Dear colleague,

The Dirac equation for a point charge has two thresholds in the coupling g = Zα, where α is the fine-structure constant. Above g = √3/2 it needs a boundary condition at the origin, and from g = 1 on, finiteness of the potential energy can no longer supply that condition. I will derive both thresholds for you and then put in numbers for a donor in a model semiconductor.

My premises are one particle of mass m and charge −e, a fixed point charge Ze with Z > 0, and no other interaction. I set ħ = c = m = 1, so that energies are in units of mc², rest energy included, and lengths in units of ħ/mc. With σ the Pauli matrices and matrices written row by row, the Hamiltonian is

H = [[1 − g/r, σ·p], [σ·p, −1 − g/r]].  (1)

To fix a spectrum and a unitary time evolution, H must be self-adjoint. I first define it on smooth spinors that vanish near the origin and outside a bounded region, where it is symmetric. It is called essentially self-adjoint if it has a unique self-adjoint extension. Otherwise a boundary condition must be added, and I require that condition to respect rotations and parity.

To separate the angles, take the upper spinor as (P/r)Ω(κ) and the lower as i(Q/r)Ω(−κ). The spherical spinors obey σ·L Ω(κ) = −(κ + 1)Ω(κ) and (σ·r/r)Ω(κ) = −Ω(−κ), with κ = ±1, ±2, … and κ = −1 for s states. Using σ·p = −i(σ·r/r)(∂/∂r − σ·L/r), the eigenvalue equation becomes

P′ = −(κ/r)P + (E + 1 + g/r)Q,
Q′ = (κ/r)Q − (E − 1 + g/r)P.  (2)

I write this as hu = Eu, with u = (P, Q) and squared norm ∫(|P|² + |Q|²) dr. Since H is the direct sum of these radial operators, it is essentially self-adjoint if and only if each of them is.

The tool for deciding this is Weyl's alternative, which holds for systems like (2) with real coefficients continuous on 0 < r < ∞. An end of the interval is called limit circle if all solutions are square integrable near it, and limit point if not; the type does not depend on E. The operator is essentially self-adjoint if and only if both ends are limit point. If one end is limit circle and the other limit point, the self-adjoint extensions form a one-parameter family, each fixed by one linear condition that cancels the boundary term at the limit-circle end.

Infinity is limit point. By (2), the Wronskian P₁Q₂ − Q₁P₂ of two independent solutions is a nonzero constant. If both were square integrable at infinity, the Cauchy–Schwarz inequality would make this constant integrable over an infinite interval, a contradiction. A limit-point end contributes no boundary term, so integration by parts leaves

B = ⟨u, hu⟩ − ⟨hu, u⟩ = lim (P*Q − Q*P) as r → 0,  (3)

where the star denotes complex conjugation.

Now for the origin. The mass term is bounded and symmetric, so by the Kato–Rellich theorem deleting it changes neither the domains of the extensions nor their number. Call the remaining operator h₀. The equation h₀u = 0 reads

r u′ = Au,  A = [[−κ, g], [−g, κ]].  (4)

Multiplication gives A² = γ² times the unit matrix, with γ = √(κ² − g²). For γ ≠ 0 the two solutions are

r^γ w₊ and r^(−γ) w₋,  w₊ = (g, κ + γ),  w₋ = (g, κ − γ).  (5)

For real γ > 0 the first is square integrable at the origin. The second is square integrable if and only if ∫₀¹ r^(−2γ) dr converges, that is, for γ < 1/2; at γ = 1/2 the integral diverges logarithmically. For imaginary γ both solutions are bounded. For γ = 0 the solution matrix is r^A = 1 + A ln r, which is square integrable too. The origin is therefore limit point if and only if g² ≤ κ² − 1/4. The strictest case is |κ| = 1, which gives the first threshold:

H is essentially self-adjoint if and only if Zα ≤ √3/2.  (6)

The channels with |κ| ≥ 2 need no boundary condition up to g = √15/2. I stay below that value, so the boundary conditions that follow concern κ = ±1.

Take first √3/2 < g < 1, where 0 < γ < 1/2. Let u and f = h₀u be square integrable, so that u′ = Au/r + (f₂, −f₁). Variation of constants gives u as a solution of (4) plus the integral of (r/s)^A (f₂(s), −f₁(s)) over 0 < s < r. Whenever the real part of γ is below 1/2, the squared kernel has a finite integral, proportional to r by scaling. The Cauchy–Schwarz inequality then yields

u = a r^γ w₊ + b r^(−γ) w₋ + O(√r),  (7)

with constants a and b. On inserting this in (3), the remainder drops out because r^(1/2 − γ) tends to zero. The terms in |a|² and |b|² cancel, and the mixed terms give

B = −2gγ(a*b − b*a).  (8)

Thus B vanishes when a*b is real. The self-adjoint conditions are b cos θ = a sin θ, one for each angle 0 ≤ θ < π.

To choose among them I add a physical premise: every state in the domain must have finite ⟨1/r⟩, hence finite potential energy. If b ≠ 0, this expectation value contains ∫₀¹ r^(−2γ−1) dr, which diverges. If b = 0, its leading part is ∫₀¹ r^(2γ−1) dr = 1/(2γ), and the remainder in (7) also contributes a finite amount. The premise therefore selects θ = 0, the behaviour r^γ, throughout √3/2 < g < 1. For g ≤ √3/2, normalizability alone imposes that behaviour on the eigenfunctions.

Next I find the levels in the gap −1 < E < 1, by a calculation that also serves for imaginary γ. Define λ = √(1 − E²), ρ = 2λr, μ = g/λ and ν = gE/λ, so that μ² − ν² = g². Substitute

P = √(1 + E) ρ^γ e^(−ρ/2) (F + G),
Q = √(1 − E) ρ^γ e^(−ρ/2) (G − F).

With primes now meaning d/dρ, the sum and difference of the two equations (2), each divided by its prefactor, are

ρF′ = (ν − γ)F + (μ − κ)G,
ρG′ = (ρ − ν − γ)G − (μ + κ)F.  (9)

Eliminating G and using μ² − κ² = ν² − γ² gives Kummer's equation,

ρF″ + (2γ + 1 − ρ)F′ + (ν − γ)F = 0.

The solution that makes P and Q decay at infinity is Tricomi's function U(p, q, ρ), with p = γ − ν and q = 2γ + 1. It obeys ρU′ + pU = p(p − q + 1)U(p + 1, q, ρ), and here p(p − q + 1) = μ² − κ². The first line of (9) then fixes G, the case μ = κ following by continuity:

F = U(p, q, ρ),  G = (μ + κ)U(p + 1, q, ρ).  (10)

For noninteger q, the connection formula expresses U as the sum of Γ(q − 1)ρ^(1−q)/Γ(p) and Γ(1 − q)/Γ(p − q + 1), each multiplied by a power series in ρ that starts with 1. For every real q > 1, integers included, ρ^(q−1)U tends to Γ(q − 1)/Γ(p) as ρ → 0, the limit being zero for p = 0, −1, −2, …. Adding F and G with the help of Γ(p + 1) = pΓ(p), and comparing P with (7), I obtain b = N D(γ) and, for noninteger q, a = N D(−γ), where N = √(1 + E)/g and

D(γ) = Γ(2γ) (2λ)^(−γ) (κ + γ + μ − ν)/Γ(1 + γ − ν).  (11)

For g < 1 the levels are thus the zeros of D(γ), and these arise in two ways. The denominator has poles at ν = γ + n, with n = 1, 2, …. The bracket vanishes when μ − ν = g√((1 − E)/(1 + E)) equals −κ − γ. Since γ < |κ|, this requires κ < 0, and its solution E = γ/|κ| corresponds to ν = γ, that is, n = 0. Solving gE/λ = γ + n for E gives

E = (γ + n)/√((γ + n)² + g²),  (12)

with n ≥ 0 for κ < 0 and n ≥ 1 for κ > 0. The 1s and 2s levels have κ = −1 and n = 0 and 1. For them γ² + g² = 1, so

E(1s) = γ,  E(2s) = √((1 + γ)/2),  γ = √(1 − g²).  (13)

Differentiation gives

dE(1s)/dg = −g/γ,  dE(2s)/dg = −g/(4γE(2s)).  (14)

As Zα approaches 1, γ tends to zero. In ordinary units E(1s) tends to 0, the middle of the gap, and E(2s) to mc²/√2, while both slopes tend to −∞.

The levels (13) are plotted below against g = Zα, with both thresholds marked. They pass smoothly through g = √3/2, where E(1s) = mc²/2, although beyond this point they rest on the added premise of finite ⟨1/r⟩. Only the second threshold shows in the curves themselves, which end at g = 1 with vertical tangents.

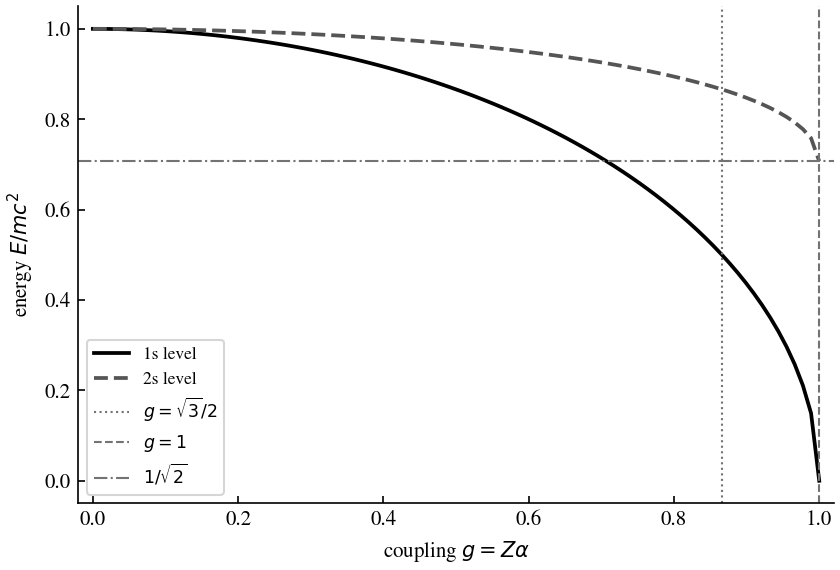

You can read the 1s slope as a divergence of the potential energy. In that state λ = g, F = 1 and G = 0, so the radial density is proportional to r^(2γ) e^(−2gr). The ratio of two gamma integrals gives ⟨1/r⟩ = g/γ, which equals −dE(1s)/dg, as the Hellmann–Feynman theorem requires.

At g = 1 the two powers in (5) merge. The solutions of (4) are then P = a + b ln r and Q = κP + b, and (3) gives B = a*b − b*a. The condition b = 0, which forbids the logarithm, is therefore self-adjoint. For n = 0 and 1 the functions (10) are polynomials and satisfy it, so 0 and mc²/√2 are eigenvalues of this extension. But ⟨1/r⟩ now diverges whenever (a, b) ≠ (0, 0), and every self-adjoint extension contains such states. The premise of finite potential energy cannot be met: this is the second threshold.

For g > 1 put γ = iτ, with τ = √(g² − 1). The formula E(1s) = γ would give an imaginary number, which cannot be an eigenvalue of a self-adjoint operator. Expansion (7) still holds, with the powers r^(iτ) and r^(−iτ). Both have modulus 1 and w₊, w₋ are independent, so ⟨1/r⟩ again diverges unless a = b = 0. In (3) the oscillating terms cancel and leave

B = 2igτ(|a|² − |b|²).  (15)

Self-adjointness now demands |a| = |b|. Writing a/b = e^(2iδ), the behaviour at the origin is

P ∝ cos(τ ln r + δ),  0 ≤ δ < π,

with r in units of ħ/mc. The nodes accumulate at the origin, and the ratio of successive nodal radii tends to e^(π/τ). For real E, D(−iτ) is the complex conjugate of D(iτ), so the ratio a/b from (11) gives the level condition

δ + arg D(iτ) = 0 modulo π.  (16)

Since D(iτ) is finite and nonzero throughout the gap, any energy you name there is an eigenvalue for a suitable δ. Beyond Zα = 1 the charge and the mass therefore do not determine the levels. Each of the channels κ = ±1 needs a boundary phase as an additional input. If you supply one level of a channel, (16) fixes its phase and with it the other levels of that channel.

For the numerical illustration, take a point donor of charge Ze in a model semiconductor whose conduction and valence bands are assumed to obey (1). The speed c is replaced by an assumed band velocity v = 7 × 10⁵ m/s, and 2mc² by an assumed gap of 200 meV. The potential is screened by an assumed constant relative permittivity ε = 10. All the numbers below belong to this model. The unit of energy is half the gap, 100 meV, the unit of length is 4.61 nm, and the coupling is

g = Zα′,  α′ = e²/(4πε₀εħv) = 0.3125.

The two thresholds lie at Z = √3/(2α′) = 2.77 and Z = 1/α′ = 3.20. With energies measured from midgap, (13) gives

Z = 1: g = 0.313, γ = 0.950, E(1s) = 95.0 meV, E(2s) = 98.7 meV;
Z = 2: g = 0.625, γ = 0.781, E(1s) = 78.1 meV, E(2s) = 94.4 meV;
Z = 3: g = 0.938, γ = 0.348, E(1s) = 34.8 meV, E(2s) = 82.1 meV.

For Z = 1 and 2 we have γ > 1/2, and the levels follow from the Hamiltonian alone. For Z = 3 we have 0 < γ < 1/2, and the listed levels rest on the added premise of finite ⟨1/r⟩. For Z = 4 the coupling is g = 1.25, between 1 and √15/2, with τ = 0.750 and a nodal ratio e^(π/τ) = 65.9. In the channel κ = −1, condition (16) puts a level at midgap if δ = 0.705 rad, and puts one at −50 meV if δ = 1.78 rad, for the same charge, gap and permittivity.

With best wishes